# Charge transfer between weakly coupled fragments and the 1/(4kT) bound

## Statement

**Occupations.** Let $H$ be a Hermitian one-particle Hamiltonian on $M$ orthonormal orbitals, with eigenvalues $e_i$. The electrons are spinless, and the density matrix at temperature $T>0$ is

$$\gamma=f(H),\qquad f(e)=\frac{1}{1+\exp[(e-\mu)/kT]}.$$

Here $k$ is Boltzmann's constant, and the chemical potential $\mu$ is fixed by $\operatorname{Tr}\gamma=N$, with $0<N<M$. Write $f_i=f(e_i)$ and define

$$L_{ij}=-\frac{f_i-f_j}{e_i-e_j},$$

with $L_{ij}=-f'(e_i)$ when the two energies coincide.

**Two-site model.** Two equivalent sites with one orbital each are coupled by a hopping $t>0$ and share one electron, so $M=2$ and $N=1$. The site occupations are $n_1=\tfrac12+q$ and $n_2=\tfrac12-q$, which defines the transferred charge $q$. Each level is shifted by $U\,\delta n$, where $\delta n=\pm q$ is the excess occupation of its own site and $U>0$. In terms of Pauli matrices,

$$H(q)=\begin{pmatrix}Uq&-t\\-t&-Uq\end{pmatrix}=Uq\,\sigma_z-t\,\sigma_x .$$

The two site energies thus differ by $2Uq$.

**Iteration.** One step of the self-consistent field (SCF) cycle builds $H(q_{\rm in})$, occupies its levels and returns $q_{\rm out}=g(q_{\rm in})=\gamma_{11}-\tfrac12$. By symmetry $q=0$ is a fixed point. Simple mixing with parameter $\alpha>0$ is the iteration

$$q_{m+1}=q_m+\alpha\,[g(q_m)-q_m].\tag{1}$$

The Jacobian is taken to be that of $q_{\rm in}-q_{\rm out}$ at the fixed point. Its eigenvalue for the charge-transfer mode $(\delta n_1,\delta n_2)\propto(1,-1)$ is therefore $\lambda=1-g'(0)$.

**Result 1: the bound.** For every spectrum and every pair of levels,

$$0<L_{ij}\le\frac{1}{4kT}.\tag{2}$$

Equality holds for $e_i=e_j=\mu$, and the inequality is strict otherwise.

**Result 2: the eigenvalue.** For the two-site model,

$$\lambda=1+\frac{U}{2t}\tanh\frac{t}{2kT}.\tag{3}$$

At fixed $U$ and $T$ it rises monotonically as $t$ decreases, towards

$$\lambda_0=1+\frac{U}{4kT}.\tag{4}$$

**Result 3: the mixing limit.** The fixed point attracts for $\alpha<2/\lambda$ and repels for $\alpha>2/\lambda$. As $t\to0$ the condition for convergence becomes

$$\alpha<\frac{2}{\lambda_0}=\frac{8kT}{4kT+U},\tag{5}$$

and this condition is sufficient for every $t$.

**Result 4: finite displacements.** For $\alpha<2/\lambda$ the iteration converges from every starting value. For $2/\lambda<\alpha<2$ it has a cycle of period two, $q_*\to-q_*\to q_*$, whose amplitude solves

$$1+\frac{U}{2E_*}\tanh\frac{E_*}{2kT}=\frac{2}{\alpha},\qquad E_*=\sqrt{t^2+U^2q_*^2}.\tag{6}$$

Results 1 to 3 are proved below twice, by perturbation theory and by minimising a free energy. The second method also gives Result 4.

## Values for a model pair of phosphorus donors in silicon

Two P donors a distance $R$ apart share one electron. The model gives each donor one hydrogenic 1s orbital with an assumed radius $a_D$ of 2 nm, treats the two orbitals as orthonormal, and has no spin or valley degeneracy. Coulomb interactions are divided by the static dielectric constant of Si, $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute), which the model takes to be independent of temperature. The energy scale is

$$E_C=\frac{q_e^2}{4\pi\varepsilon_0\varepsilon_r a_D},$$

with $q_e$ the elementary charge, and equals 61.5 meV.

The level shift is taken to be the Hartree potential of the excess charge. With $\rho$ the distance from a donor in units of $a_D$, the 1s cloud has the radial distribution $4\rho^2e^{-2\rho}$. By Poisson's equation it produces the potential energy $E_C[1-(1+\rho)e^{-2\rho}]/\rho$. The on-site interaction is the average of this energy over the cloud:

$$U_0=E_C\int_0^\infty 4\rho\,e^{-2\rho}\left[1-(1+\rho)e^{-2\rho}\right]d\rho=\tfrac58E_C .$$

The excess charge $-q$ on the other donor is treated as a point charge. It lowers the shift by $qE_Ca_D/R$. For the hopping an exponential law is assumed, so that the two parameters are

$$U=E_C\left(\frac58-\frac{a_D}{R}\right),\qquad t=E_C\,\frac{R}{a_D}\,e^{-R/a_D}.$$

At $T$ = 4 K, where $kT$ = 0.345 meV, Eqs. (3) to (5) give the following values. They rest on the assumed radius and hopping law and belong to the model.

| $R$ (nm) | $t$ (meV) | $U$ (meV) | $\lambda$ | $\lambda_0$ | $2/\lambda$ | $2/\lambda_0$ |
|---|---|---|---|---|---|---|
| 10 | 2.07 | 26.2 | 7.28 | 20.0 | 0.275 | 0.100 |
| 14 | 0.393 | 29.7 | 20.5 | 22.5 | 0.0978 | 0.0888 |
| 20 | 0.0279 | 32.3 | 24.4 | 24.4 | 0.0819 | 0.0819 |
| 30 | 2.82 × 10⁻⁴ | 34.4 | 25.9 | 25.9 | 0.0772 | 0.0772 |

In every row $\lambda>2$, so the fixed point repels under the undamped iteration $\alpha=1$. The eigenvalue grows with distance, because $t$ falls and $U$ rises. At 30 nm the $T\to0$ limit of Eq. (3), $1+U/2t$, is 6.08 × 10⁴, whereas the thermal occupations hold $\lambda$ at 25.9.

At the same distance the choice $\alpha$ = 0.3 exceeds $2/\lambda$, and Eq. (6) gives a cycle with $q_*$ = 0.0882. In this cycle the output density places a fraction 0.9998 of the electron on one donor and, in the next step, the same fraction on the other. Solving Eq. (5) for the temperature gives $kT>\alpha U/(8-4\alpha)$, so this mixing parameter converges for every $t$ once $T$ exceeds 17.6 K.

The bound also supplies a preconditioner that needs no knowledge of $t$. Dividing the residual by $\lambda_0$ amounts to setting $\alpha=1/\lambda_0$ in Eq. (1). A small error is then multiplied in each step by $1-\lambda/\lambda_0$, which lies between 0 and 1 by Result 2. This factor is 0.636 at 10 nm and 5.4 × 10⁻⁸ at 30 nm.

The eigenvalue $\lambda$ follows the $T\to0$ limit $1+U/2t$ at short distances and approaches the bound $\lambda_0$ from below at long ones, which is why the preconditioner works best for distant donors. The figure shows these three quantities against $R$ for $T$ = 4 K and $a_D$ = 2 nm. The two limiting curves cross where $t=2kT$, at $R$ = 12.7 nm.

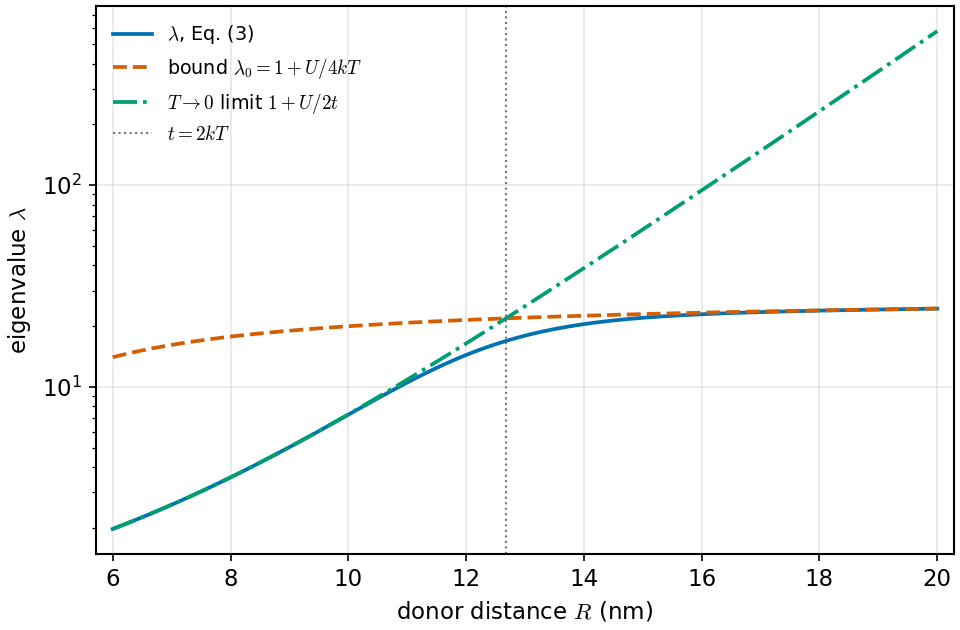

## First derivation: perturbation theory in the eigenbasis

### The bound as an average of a slope

The Fermi function can be written $f(e)=\tfrac12\{1-\tanh[(e-\mu)/2kT]\}$. Its slope is

$$-f'(e)=\frac{f(1-f)}{kT}=\frac{1}{4kT\cosh^2[(e-\mu)/2kT]}.$$

This is positive, and it takes its largest value, $1/(4kT)$, at the single point $e=\mu$. By the fundamental theorem of calculus,

$$L_{ij}=\int_0^1\left[-f'\big(e_j+\xi(e_i-e_j)\big)\right]d\xi ,\tag{7}$$

which includes the case $e_i=e_j$. Thus $L_{ij}$ is the average of $-f'$ over the interval between the two levels. An average of a positive function is positive and does not exceed the maximum. It reaches the maximum when the interval shrinks to the point $\mu$ and stays below it otherwise. This proves Result 1.

### Response of the density matrix

Let $H$ have nondegenerate levels and change it by $\delta H$. Since $\gamma$ is a function of $H$, the two commute before and after the change. To first order,

$$[H,\delta\gamma]+[\delta H,\gamma]=0 .$$

In the eigenbasis of $H$, the element $ij$ of this equation reads

$$(e_i-e_j)\,\delta\gamma_{ij}-(f_i-f_j)\,\delta H_{ij}=0 ,$$

so that

$$\delta\gamma_{ij}=-L_{ij}\,\delta H_{ij}\qquad(i\ne j).\tag{8}$$

A diagonal element $\delta\gamma_{ii}$ is the first-order change of the eigenvalue $f_i$ of $\gamma$. The level $e_i$ moves by $\delta H_{ii}$ and the chemical potential by $\delta\mu$, which gives

$$\delta\gamma_{ii}=-L_{ii}\,(\delta H_{ii}-\delta\mu),\qquad\delta\mu=\frac{\sum_iL_{ii}\,\delta H_{ii}}{\sum_iL_{ii}}.\tag{9}$$

The expression for $\delta\mu$ follows from $\operatorname{Tr}\delta\gamma=0$. The quantities bounded in Eq. (2) are therefore the coefficients of the linear response.

### The two sites

At $q=0$ the eigenvectors are the bonding and antibonding combinations

$$|b\rangle=\frac{|1\rangle+|2\rangle}{\sqrt2},\qquad|a\rangle=\frac{|1\rangle-|2\rangle}{\sqrt2},$$

with $e_b=-t$ and $e_a=t$. The choice $\mu=0$ gives $f_b+f_a=1$. It is the unique solution, because the total occupation increases strictly with $\mu$. Hence $f_b-f_a=\tanh(t/2kT)$ and

$$L_{ab}=\frac{\tanh(t/2kT)}{2t}.$$

An input charge $q_{\rm in}$ produces $\delta H=Uq_{\rm in}\sigma_z$. The matrix $\sigma_z$ turns $|a\rangle$ into $|b\rangle$ and $|b\rangle$ into $|a\rangle$, so $\sigma_z=|a\rangle\langle b|+|b\rangle\langle a|$. The perturbation has no diagonal elements in this basis, and Eq. (9) gives $\delta\mu=0$ and $\delta\gamma_{aa}=\delta\gamma_{bb}=0$. Equation (8) gives the remaining elements:

$$\delta\gamma=-L_{ab}\,Uq_{\rm in}\big(|a\rangle\langle b|+|b\rangle\langle a|\big)=-L_{ab}\,Uq_{\rm in}\,\sigma_z .$$

The element on site 1 is $q_{\rm out}=-UL_{ab}\,q_{\rm in}$. The output charge opposes the input charge, and

$$\lambda=1-g'(0)=1+UL_{ab},$$

which is Eq. (3).

Put $u=t/2kT$, so that $L_{ab}=(\tanh u)/(4kTu)$. For $u>0$,

$$\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh2u}{2u^2\cosh^2u}<0 .$$

Thus $\lambda$ rises as $t$ falls. The expansion $\tanh u=u-u^3/3+\dots$ gives

$$\lambda=1+\frac{U}{4kT}\left[1-\frac{t^2}{12(kT)^2}+\dots\right],$$

with the limit (4). Both levels approach $\mu$ as $t\to0$, so the weakly coupled pair attains the bound (2) in this limit. This proves Result 2.

### Stability of the iteration

Inserting $g(q)=(1-\lambda)q+O(q^2)$ into Eq. (1) gives

$$q_{m+1}=(1-\alpha\lambda)\,q_m+O(q_m^2).$$

A small error shrinks if $|1-\alpha\lambda|<1$, that is, if $0<\alpha<2/\lambda$. For $\alpha>2/\lambda$ the factor is below $-1$, and the error changes sign and grows at each step. Since $\lambda<\lambda_0$ for every $t>0$, the threshold $2/\lambda$ lies above $2/\lambda_0$ and falls to it as $t\to0$. This proves Result 3.

## Second derivation: curvature of the free energy

### The density matrix as a minimiser

Consider the functional

$$\mathcal F[\gamma]=\operatorname{Tr}(H\gamma)+kT\operatorname{Tr}s(\gamma),\qquad s(p)=p\ln p+(1-p)\ln(1-p),$$

on Hermitian matrices with trace $N$ and eigenvalues between 0 and 1. The second term is $-T$ times the entropy of independent fermions. The slope $s'(p)=\ln[p/(1-p)]$ diverges at both ends of the interval, so the minimum has its eigenvalues strictly inside. With $d\operatorname{Tr}s(\gamma)=\operatorname{Tr}[s'(\gamma)\,d\gamma]$ and a Lagrange multiplier $\mu$ for the trace, the minimum satisfies

$$H-\mu+kT\,s'(\gamma)=0 .\tag{10}$$

Its solution is $\gamma=f(H)$. The output of an SCF step can therefore be found by minimising $\mathcal F$ at fixed $H$.

### The bound from convexity

Separate a quadratic part from $s$ by writing

$$s(p)=2\left(p-\tfrac12\right)^2+c(p),\qquad c''(p)=\frac{1}{p(1-p)}-4=\frac{(2p-1)^2}{p(1-p)}\ge0 .$$

The remainder $c$ is convex. By the convexity theorem for trace functions, $\operatorname{Tr}c(\gamma)$ is then a convex function of the Hermitian matrix $\gamma$. It follows that $\mathcal F$ is strictly convex and has one minimum. The gradient of a convex function is monotone, so for two admissible matrices with difference $\Delta\gamma=\tilde\gamma-\gamma$,

$$\operatorname{Tr}\{\Delta\gamma\,[c'(\tilde\gamma)-c'(\gamma)]\}\ge0 .$$

Let $\gamma$ and $\tilde\gamma$ be the minimisers for $H$ and $\tilde H=H+\Delta H$ at the same $N$. Subtract their equations (10), multiply by $\Delta\gamma$ and take the trace. The chemical potentials drop out because $\operatorname{Tr}\Delta\gamma=0$. With $s'(p)=4p-2+c'(p)$ and the norm $\|A\|^2=\operatorname{Tr}A^2$, the result is

$$-\operatorname{Tr}(\Delta H\,\Delta\gamma)\ge4kT\,\|\Delta\gamma\|^2 .\tag{11}$$

The Cauchy–Schwarz inequality turns this into

$$\|\Delta\gamma\|\le\frac{\|\Delta H\|}{4kT}\tag{12}$$

for a change $\Delta H$ of any size and for any number of orbitals.

Now choose for $\tilde H$ the matrix $H$ with two distinct eigenvalues $e_i$ and $e_j$ interchanged and the eigenvectors kept. The spectrum and $\mu$ are unchanged, so $\tilde\gamma$ is $\gamma$ with $f_i$ and $f_j$ interchanged. Equation (11) becomes

$$-2(e_i-e_j)(f_i-f_j)\ge8kT\,(f_i-f_j)^2 .$$

Division by $2(e_i-e_j)^2$ gives $L_{ij}\ge4kTL_{ij}^2$. Equation (10) assigns different occupations to different energies, so $L_{ij}\ne0$, and Eq. (2) follows. The inequality is strict here because $c'$ is strictly increasing.

For coinciding energies, differentiating the scalar form of Eq. (10) at fixed $\mu$ gives $L_{ii}=1/[kT\,s''(f_i)]$. Since $s''\ge4$, with equality at $f_i=\tfrac12$, this is at most $1/(4kT)$ and reaches that value at $e_i=\mu$. This proves Result 1 and identifies the number 4 as the least curvature of $s$.

### Stiffness against charge transfer

Every density matrix of the two-site model has the form

$$\gamma=\tfrac12\left(1+x\sigma_x+y\sigma_y+z\sigma_z\right),\qquad r=\sqrt{x^2+y^2+z^2}\le1 ,$$

and carries the transferred charge $q=z/2$. Its eigenvalues are $(1\pm r)/2$. The entropy term therefore depends on $r$ through

$$\phi(r)=\operatorname{Tr}s(\gamma)=s\!\left(\frac{1+r}{2}\right)+s\!\left(\frac{1-r}{2}\right),\qquad\phi'(r)=2\operatorname{artanh}r .$$

The functional for the input charge $q_{\rm in}$ is

$$\mathcal F=-tx+Uq_{\rm in}z+kT\,\phi(r).\tag{13}$$

Since $\phi$ increases with $r$, the minimum has $y=0$.

Define $F_0(q)$ as the minimum of $-tx+kT\phi(r)$ over $x$ at fixed $z=2q$. At $z=0$ the condition on $x$ is $t=2kT\operatorname{artanh}x$, with the solution

$$x=r_0=\tanh\frac{t}{2kT}.$$

For small $z$ one has $r=x+z^2/2x+O(z^4)$. The minimising $x$ moves by an amount of order $z^2$, which changes the stationary value at order $z^4$. Using $kT\phi'(r_0)=t$,

$$F_0(q)-F_0(0)=\frac{t\,z^2}{2r_0}+O(z^4)=\tfrac12Kq^2+O(q^4),$$

where the stiffness is

$$K=\frac{4t}{r_0}=8kT\,\frac{\operatorname{artanh}r_0}{r_0}=8kT\left(1+\frac{r_0^2}{3}+\frac{r_0^4}{5}+\dots\right).\tag{14}$$

By Eq. (13) the output charge minimises $F_0(q)+2Uq_{\rm in}q$. To first order this gives $q_{\rm out}=-2Uq_{\rm in}/K$, and therefore

$$\lambda=\frac{K+2U}{K}=1+\frac{U}{2t}\tanh\frac{t}{2kT}.$$

The level shifts are the derivatives of the interaction energy $\tfrac12U(\delta n_1^2+\delta n_2^2)=Uq^2$, whose curvature in $q$ is $2U$. Thus $\lambda$ is the ratio of the stiffness with interaction to the stiffness without it.

All terms of the series (14) are positive, and $r_0$ increases with $t$. As $t$ decreases, $K$ therefore falls monotonically to $8kT$, the stiffness of the entropy term alone, and $\lambda$ rises to $1+U/4kT$. This proves Result 2.

### The iteration at finite amplitude

Equation (13) can also be minimised for an input $q$ of any size. Put $E=\sqrt{t^2+U^2q^2}$. At fixed $r$ the linear terms are lowest for $(x,z)=r\,(t,-Uq)/E$, where they equal $-rE$. Minimising $-rE+kT\phi(r)$ then gives $r=\tanh(E/2kT)$, so

$$g(q)=\frac z2=-\frac{Uq}{2E}\tanh\frac{E}{2kT}.\tag{15}$$

The iteration (1) takes the form

$$q_{m+1}=[1-\alpha\Lambda(q_m)]\,q_m,\qquad\Lambda(q)=1+\frac{U}{2E}\tanh\frac{E}{2kT}.$$

The function $\Lambda$ is $\lambda$ with $t$ replaced by $E$. By the monotonicity just proved, it falls strictly from $\lambda$ at $q=0$ towards 1 as $|q|\to\infty$. Consequently

$$|q_{m+1}|\le\max\big(|1-\alpha|,\,|1-\alpha\lambda|\big)\,|q_m| .$$

For $0<\alpha<2/\lambda$ both entries are below 1, and the iteration converges from every start. For $\alpha>2/\lambda$ the factor $1-\alpha\Lambda$ is below $-1$ near $q=0$, and the fixed point repels. The threshold is $2/\lambda=2/(1+2U/K)$. It increases with $K$, and the least value $K=8kT$ gives Eq. (5). This proves Result 3.

For $2/\lambda<\alpha<2$ the number $2/\alpha$ lies between 1 and $\lambda$, so there is one $q_*>0$ with $\Lambda(q_*)=2/\alpha$. At $\pm q_*$ the factor $1-\alpha\Lambda$ equals $-1$, and each step reverses the charge. This is Eq. (6) and completes the proof of Result 4.

## What each route assumes

**Premises of both routes.** The orbital space is finite, the temperature is positive, and the occupations are those of spinless Fermi–Dirac statistics with a fixed mean electron number. Result 1 needs nothing further. Results 2 to 4 add two equivalent sites with one orbital each, $N=1$, a hopping that does not depend on $q$, a level shift linear in $q$ with $U>0$, and a constant mixing parameter.

**The first route** uses the eigenvectors of the unperturbed Hamiltonian and first-order perturbation theory for nondegenerate levels. It therefore takes $t>0$ and passes to $t\to0$ after linearising. Its statement about convergence concerns a neighbourhood of the fixed point.

It makes no use of an entropy. Equation (7) holds for any continuously differentiable occupation function and bounds $|L_{ij}|$ by the largest value of $|f'|$. If the one electron is spread equally over two spin channels with the same $H$ and $\delta H$, Eqs. (8) and (9) apply to each channel. The two contributions add and $\lambda=1+2UL_{ab}$, with $L_{ab}$ taken at the chemical potential for which $f_b+f_a=\tfrac12$. Each of the four levels then has $f=\tfrac14$ as $t\to0$, so $L_{ab}\to3/(16kT)$ and $\lambda\to1+3U/(8kT)$. The coefficient $\tfrac14$ in Eq. (4) thus rests on the spinless, half-filled premise.

**The second route** uses the variational characterisation of $\gamma$, the form of the fermion entropy and the convexity theorem for trace functions. It needs no perturbed eigenvectors, and Eqs. (11) and (12) hold for degenerate levels and for finite changes of $H$. The expansion leading to Eq. (14) takes $t>0$, but the minimisation leading to Eq. (15) can be done at $t=0$ itself. There it gives $g(q)=-\tfrac12\tanh(Uq/2kT)$, with slope $-U/4kT$ at the origin. Linearising in $q$ and letting $t\to0$ therefore give the same eigenvalue in either order.

The form of the entropy fixes the numerical factor. If the electron is instead given Boltzmann weights over the two levels, $\operatorname{Tr}s(\gamma)$ is replaced by $\operatorname{Tr}\gamma\ln\gamma=\tfrac12\phi(r)$. By Eq. (13) this is the same as replacing $T$ by $T/2$, which gives $\lambda=1+(U/2t)\tanh(t/kT)$ and the limit $1+U/(2kT)$. Equations (3) to (5) thus belong to Fermi–Dirac occupations, whose entropy counts both the occupied and the empty part of each level.